Turn your temperature allowance into a height on the vertical axis, then read off the copper share. With $q$ the heat flux through the level (including heat from all dies above it) and $\Delta T$ the drop you can accept, the limit on resistance × area is $r=\Delta T/q$.

Say you allow 1.5 K at 100 W/cm². Then $r=15$ mK cm²/W.

One correction before you read: the silicon line is drawn for 300 K. In this model silicon's conductivity falls as $T^{-1.37}$, so at 350 K its 6.8 becomes 8.4 mK cm²/W. Instead of redrawing the black curve, take the extra 1.6 off your limit and enter at 13.4.

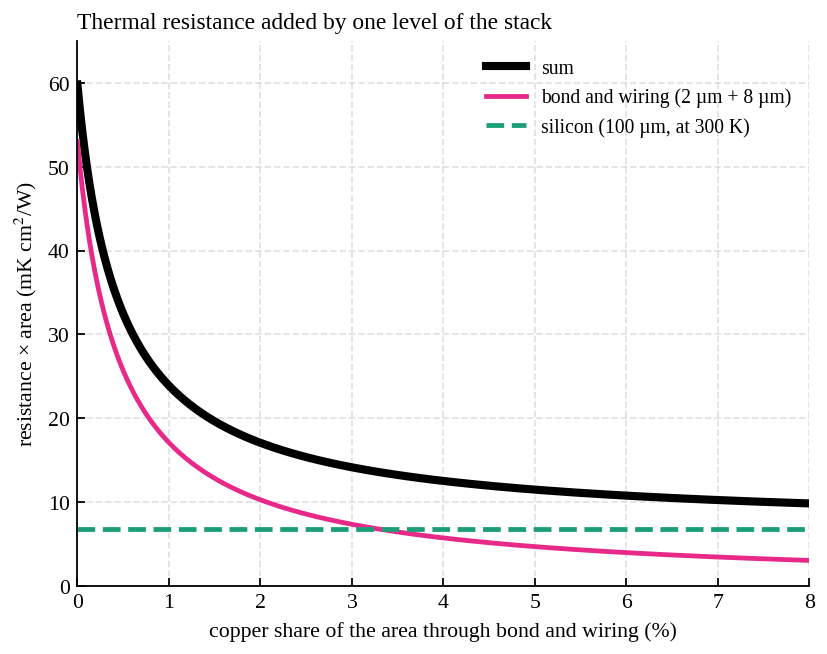

Go across at 13.4 to the black curve, then drop to the horizontal axis. That is your minimum copper share. On the way down you pass very close to the point where the magenta and teal curves cross, and that helps with the next decision: what to change if you need more margin.

- **Double the copper share.** Follow the black curve to twice your value. It falls by about 3 mK cm²/W, which buys 0.3 K at your flux.
- **Halve the silicon thickness.** At 350 K this removes half of 8.4, so 4.2 mK cm²/W, or about 0.4 K.

So I'd take the share you just read and, if the margin is too small, look at thinning the die before doubling the copper. Well to the left of the crossing the choice reverses: bond and wiring dominate there, and copper is the stronger lever.

Two cautions for your layout. The calculation is one-dimensional, with copper running straight through both bond and wiring, so count only metal that forms a continuous vertical path. A pad that ends on dielectric doesn't earn its full area. And thinner silicon spreads heat sideways less well, so if you have hot spots, check the thinning option in a 3D model first.

Run time: the run behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
